\textbf{Question.} I have read that, for real orthonormal orbitals, $d/dR$ acts on Slater determinants as a one-electron operator, so that determinants differing in two spin orbitals have no derivative coupling. I would like to see how this scales. Take the $\sigma$ orbitals of H$_2^+$ in a basis of one 1s and one 2p$\sigma$ function per nucleus. How does the coupling depend on the distance $R$, on the nuclear charge, on the number of electrons, and on the step if I replace the derivative by a finite displacement? What happens at small and large $R$, and where are the crossovers?

\medskip
\textbf{Answer.} In the model below, the coupling between the two gerade orbitals vanishes linearly as $R\to0$ and tends to the constant $-1/(4a_0)$ as $R\to\infty$. Its size does not depend on the number of spectator electrons. A double substitution has zero derivative coupling, but its finite-step overlap grows as the square of the step.

\textbf{1. From orbitals to determinants}

Let the spin orbitals be real and orthonormal at every $R$, with fixed spin functions, and define
\begin{equation}
d_{pq}=\langle p|\partial q/\partial R\rangle=-d_{qp}.
\end{equation}
The antisymmetry follows by differentiating $\langle p|q\rangle=\delta_{pq}$. The product rule replaces one occupied orbital $q$ at a time by $\partial q/\partial R$. The part of $\partial q/\partial R$ outside the orbital set is orthogonal to every orbital in it, so it drops out of matrix elements between determinants of the set:
\begin{equation}
\langle D'|\partial D/\partial R\rangle=\langle D'|\sum_{pq}d_{pq}\,a_p^\dagger a_q|D\rangle .
\end{equation}
Hence $D'=a_p^\dagger a_qD$ gives $+d_{pq}$. If both determinants are written in one fixed orbital order, the element is $(-1)^m d_{pq}$, where $m$ counts the occupied spin orbitals standing between $p$ and $q$. The diagonal element is zero, and so is every element with two or more substitutions.

The number of electrons $N$ enters through this sign alone. For a closed shell $|1\bar1|$, the normalized singlet combination of the two single substitutions $1\to2$ has the element $\sqrt2\,d_{21}$, because two equal terms are added and divided by $\sqrt2$.

\textbf{2. Dimensional analysis}

Give both nuclei the charge $Z$ and assume the exponent $Z/a_0$ for both the 1s and the 2p function. Measure lengths in $a_0/Z$ and energies in $Z^2E_h$. The electronic Hamiltonian becomes
\begin{equation}
h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B},\qquad \rho=\frac{ZR}{a_0},
\end{equation}
which contains $\rho$ as its one parameter. Since $d_{21}$ is an inverse length,
\begin{equation}
d_{21}(R,Z)=\frac{Z}{a_0}\,g(\rho).
\end{equation}
H$_2^+$ is the case $Z=1$. The derivative is taken at fixed electron coordinates measured from the midpoint, so gerade and ungerade orbitals do not couple. Moving the origin along the axis adds a multiple of $\langle2|\partial_z|1\rangle$, which vanishes by parity for two gerade orbitals.

\textbf{3. The two gerade orbitals}

In scaled units the functions are $s=\pi^{-1/2}e^{-r}$ and $p=\pi^{-1/2}\,r\cos\vartheta\,e^{-r}$, with both p lobes positive towards the other nucleus. The gerade basis is $\chi_1=(s_A+s_B)/\sqrt2$, $\chi_2=(p_A+p_B)/\sqrt2$. Integration in spheroidal coordinates gives the two-centre overlaps
\begin{equation}
\begin{aligned}
S&=\langle s_A|s_B\rangle=e^{-\rho}\left(1+\rho+\tfrac13\rho^2\right),\qquad \langle s_A|p_B\rangle=\tfrac12\rho S,\\
T&=\langle p_A|p_B\rangle=e^{-\rho}\left(-1-\rho-\tfrac15\rho^2+\tfrac2{15}\rho^3+\tfrac1{15}\rho^4\right).
\end{aligned}
\end{equation}
The attraction of the clouds $s_A^2$, $s_Ap_A$ and $p_A^2$ to nucleus $B$ follows from their multipole potentials:
\begin{equation}
\begin{aligned}
J_0&=\tfrac1\rho-e^{-2\rho}\left(1+\tfrac1\rho\right),\\
J_1&=\tfrac1{\rho^2}-e^{-2\rho}\left(\rho+2+\tfrac2\rho+\tfrac1{\rho^2}\right),\\
J_2&=\tfrac1\rho+\tfrac3{\rho^3}-e^{-2\rho}\left(\rho^2+3\rho+\tfrac{11}2+\tfrac7\rho+\tfrac6{\rho^2}+\tfrac3{\rho^3}\right).
\end{aligned}
\end{equation}
Now use $hs_A=-\tfrac12s_A-s_A/r_B$ and $hp_A=-\tfrac12p_A+p_A/r_A-p_A/r_B$. In $\langle p_B|h|p_A\rangle$ the last two terms cancel by symmetry. The matrices are
\begin{equation}
\begin{aligned}
S_{11}&=1+S,\quad S_{12}=\tfrac12\rho S,\quad S_{22}=1+T,\\
H_{11}&=-\tfrac12-J_0-\tfrac12S-e^{-\rho}(1+\rho),\\
H_{12}&=-J_1-\tfrac14\rho S-\tfrac13e^{-\rho}(\rho+\rho^2),\\
H_{22}&=-J_2-\tfrac12T.
\end{aligned}
\end{equation}

The motion of the basis functions also contributes. A p function and a 1s function displaced by $x$ along the positive lobe overlap by $\tfrac12xS(x)$. Therefore $\langle\chi_2(\rho)|\chi_1(\rho')\rangle=-\tfrac12eS(e)+\tfrac12mS(m)$ with $e=(\rho'-\rho)/2$, $m=(\rho'+\rho)/2$. Differentiation at $\rho'=\rho$ gives
\begin{equation}
A_{21}=\langle\chi_2|\partial_\rho\chi_1\rangle=-\tfrac14+\tfrac14e^{-\rho}\left(1+\rho-\tfrac13\rho^3\right).
\end{equation}

Orthonormalize with $D=S_{11}S_{22}-S_{12}^2$ and $\kappa=S_{12}/S_{11}$:
\begin{equation}
\phi_1=\chi_1/\sqrt{S_{11}},\qquad \phi_2=\sqrt{S_{11}/D}\,(\chi_2-\kappa\chi_1).
\end{equation}
In this basis
\begin{equation}
\begin{aligned}
h_{11}&=H_{11}/S_{11},\qquad h_{12}=(H_{12}-\kappa H_{11})/\sqrt D,\\
h_{22}&=(S_{11}/D)\left(H_{22}-2\kappa H_{12}+\kappa^2H_{11}\right).
\end{aligned}
\end{equation}
Write the lower orbital as $1=\cos\theta\,\phi_1+\sin\theta\,\phi_2$ and the upper as $2=-\sin\theta\,\phi_1+\cos\theta\,\phi_2$. For $h_{11}<h_{22}$, which holds at every distance tabulated below,
\begin{equation}
\theta=\tfrac12\arctan\frac{2h_{12}}{h_{11}-h_{22}},\qquad
g=\frac{d\theta}{d\rho}+\tau,\qquad
\tau=\langle\phi_2|\partial_\rho\phi_1\rangle=\frac{A_{21}-S_{12}S_{11}'/(2S_{11})}{\sqrt D}.
\end{equation}
The first term of $g$ is the change of mixing, the second the motion of the basis.

\textbf{4. Small $\rho$}

As $\rho\to0$ the two p functions cancel, so $\chi_2$ has a norm proportional to $\rho$; $\phi_2$ stays finite. Expansion of the matrix elements gives
\begin{equation}
\begin{aligned}
\sqrt D&=\rho\sqrt{\tfrac7{20}}\left(1-\tfrac1{14}\rho^2\right),\qquad h_{11}=-\tfrac32+\tfrac12\rho^2,\\
h_{12}&=-\tfrac13\sqrt{\tfrac57}\left(1-\tfrac{93}{70}\rho^2\right),\qquad h_{22}=-\tfrac1{14}+\tfrac{223}{882}\rho^2,
\end{aligned}
\end{equation}
up to higher powers. Consequently
\begin{equation}
\tan2\theta=\sqrt{\tfrac7{45}}\left(1-\tfrac{52}{45}\rho^2\right),\qquad \frac{d\theta}{d\rho}=-\sqrt{\tfrac7{45}}\,\rho .
\end{equation}
In the numerator of $\tau$, $A_{21}=-\rho^2/8$ and $S_{12}S_{11}'/(2S_{11})=-\rho^2/24$, so $\tau=-\tfrac16\sqrt{5/7}\,\rho$. The sum is
\begin{equation}
g=-\tfrac{19}{30}\sqrt{\tfrac57}\,\rho+O(\rho^2).
\end{equation}
The slope is $-0.535$. 

\textbf{5. Large $\rho$}

All two-centre overlaps now carry a factor $e^{-\rho}$. Dropping the exponentials leaves $\tau=-1/4$ and
\begin{equation}
\tan2\theta=\frac{4}{\rho^2(1-6/\rho^3)} .
\end{equation}
This is polarization of the 1s function by the field of the other nucleus; the term $6/\rho^3$ comes from the quadrupole of the p cloud. Expanding and differentiating,
\begin{equation}
g=-\frac14-\frac4{\rho^3}-\frac{60}{\rho^6}+\frac{64}{\rho^7}+\dots
\end{equation}
The constant survives because each nucleus carries its functions along at half the rate of change of $R$, and 1s and 2p on one nucleus are connected by $\partial_z$. For the ungerade pair the two-centre terms change sign and the one-centre terms do not, so it has the same algebraic series.

\textbf{6. Crossovers and numbers}

\begin{itemize}
\item The small-$\rho$ line reaches the large-$\rho$ constant at $\rho_a=\frac{15}{38}\sqrt{7/5}=0.467$. For H$_2^+$ this is $R=0.247$ \AA.
\item The polarization term $4/\rho^3$ equals the constant $1/4$ at $\rho_b=16^{1/3}=2.52$.
\item The leading part of the p--p overlap, $\rho^4e^{-\rho}/15$, equals $4/\rho^3$ at $\rho_c=14.7$, the larger root of $\rho^7e^{-\rho}=60$. It stays below $4/\rho^3$ for all larger $\rho$, since $\rho^7e^{-\rho}$ falls for $\rho>7$.
\end{itemize}

The full expression for $g$ gives these values:

\begin{center}
\begin{tabular}{cccc}
$\rho$ & $g$ & small-$\rho$ line & $-1/4-4/\rho^3$\\
\hline
$1/10$ & $-0.0452$ & $-0.0535$ & ---\\
$1/2$ & $-0.132$ & $-0.268$ & ---\\
$1$ & $-0.168$ & $-0.535$ & ---\\
$2$ & $-0.205$ & --- & $-0.750$\\
$4$ & $-0.265$ & --- & $-0.312$\\
$8$ & $-0.261$ & --- & $-0.258$\\
$16$ & $-0.251$ & --- & $-0.251$
\end{tabular}
\end{center}

For H$_2^+$ at $R=2a_0=1.06$ \AA, the coupling is $d_{21}=-0.387$ \AA$^{-1}$.

The same function gives the dependence on $Z$ at fixed $R$. For $ZR/a_0\to0$ the coupling is $-\frac{19}{30}\sqrt{5/7}\,Z^2R/a_0^2$, and for $ZR/a_0\to\infty$ it is $-Z/(4a_0)$. The power of $Z$ thus changes from two to one, with the crossover at $Z=\rho_a a_0/R$.

The crossover from the small-$\rho$ line to the large-$\rho$ constant appears when $-g$ is plotted against $\rho=ZR/a_0$ on logarithmic axes, where one curve serves all $Z$. The full expression approaches the line at small $\rho$ and passes well below the intersection of the two limits at $\rho_a=0.467$. At larger $\rho$ it rises slightly above the constant $1/4$ and then returns towards it.

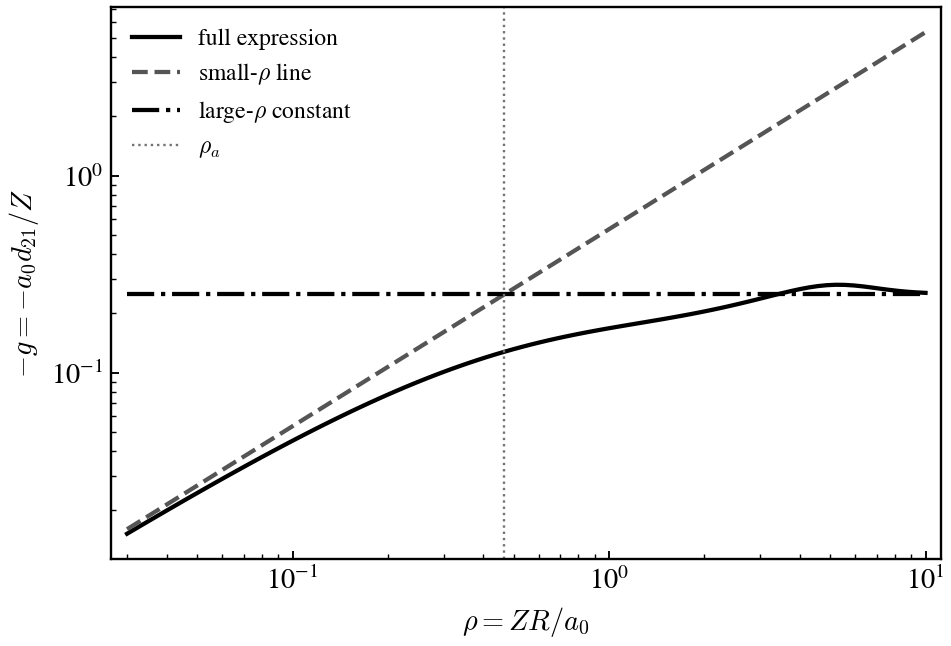

\textbf{7. Finite steps and double substitutions}

The overlap of two determinants is the determinant of their orbital overlaps. For a step $\delta$ in $R$, a substituted orbital has overlap $\delta\,d_{pq}+O(\delta^2)$ with each old one, so $k$ substitutions give
\begin{equation}
\langle D^{(k)}(R)|D(R+\delta)\rangle=\pm\,\delta^k\det[d_{pq}]+O(\delta^{k+1}),
\end{equation}
where $p$ runs over the $k$ new and $q$ over the $k$ removed spin orbitals. Dividing by $\delta$ and letting $\delta\to0$ leaves $\pm d_{pq}$ for $k=1$ and zero for $k\ge2$.

As a two-electron example, put two electrons of opposite spin into orbital 1 of the H$_2^+$ model. With $o_{ij}=\langle i(R)|j(R+\delta)\rangle$, the single substitution has the overlap $o_{21}o_{11}$ and the double one $o_{21}^2$. At $R=2a_0$ and $\delta=a_0/2$:

\begin{center}
\begin{tabular}{lcc}
substitution & full overlap & leading term\\
\hline
single, $1\to2$ & $-0.106$ & $\delta d_{21}=-0.102$\\
double, $1\bar1\to2\bar2$ & $0.0115$ & $(\delta d_{21})^2=0.0105$
\end{tabular}
\end{center}

The two leading terms have equal magnitude at $\delta=1/|d_{21}|$. This is $4.89\,a_0$ at $R=2a_0$ and tends to $4a_0/Z$ as $R\to\infty$. A finite-difference derivative therefore requires $\delta|d_{21}|\ll1$: the spurious double-substitution element, $\delta d_{21}^2$ after division by $\delta$, then vanishes in proportion to the step.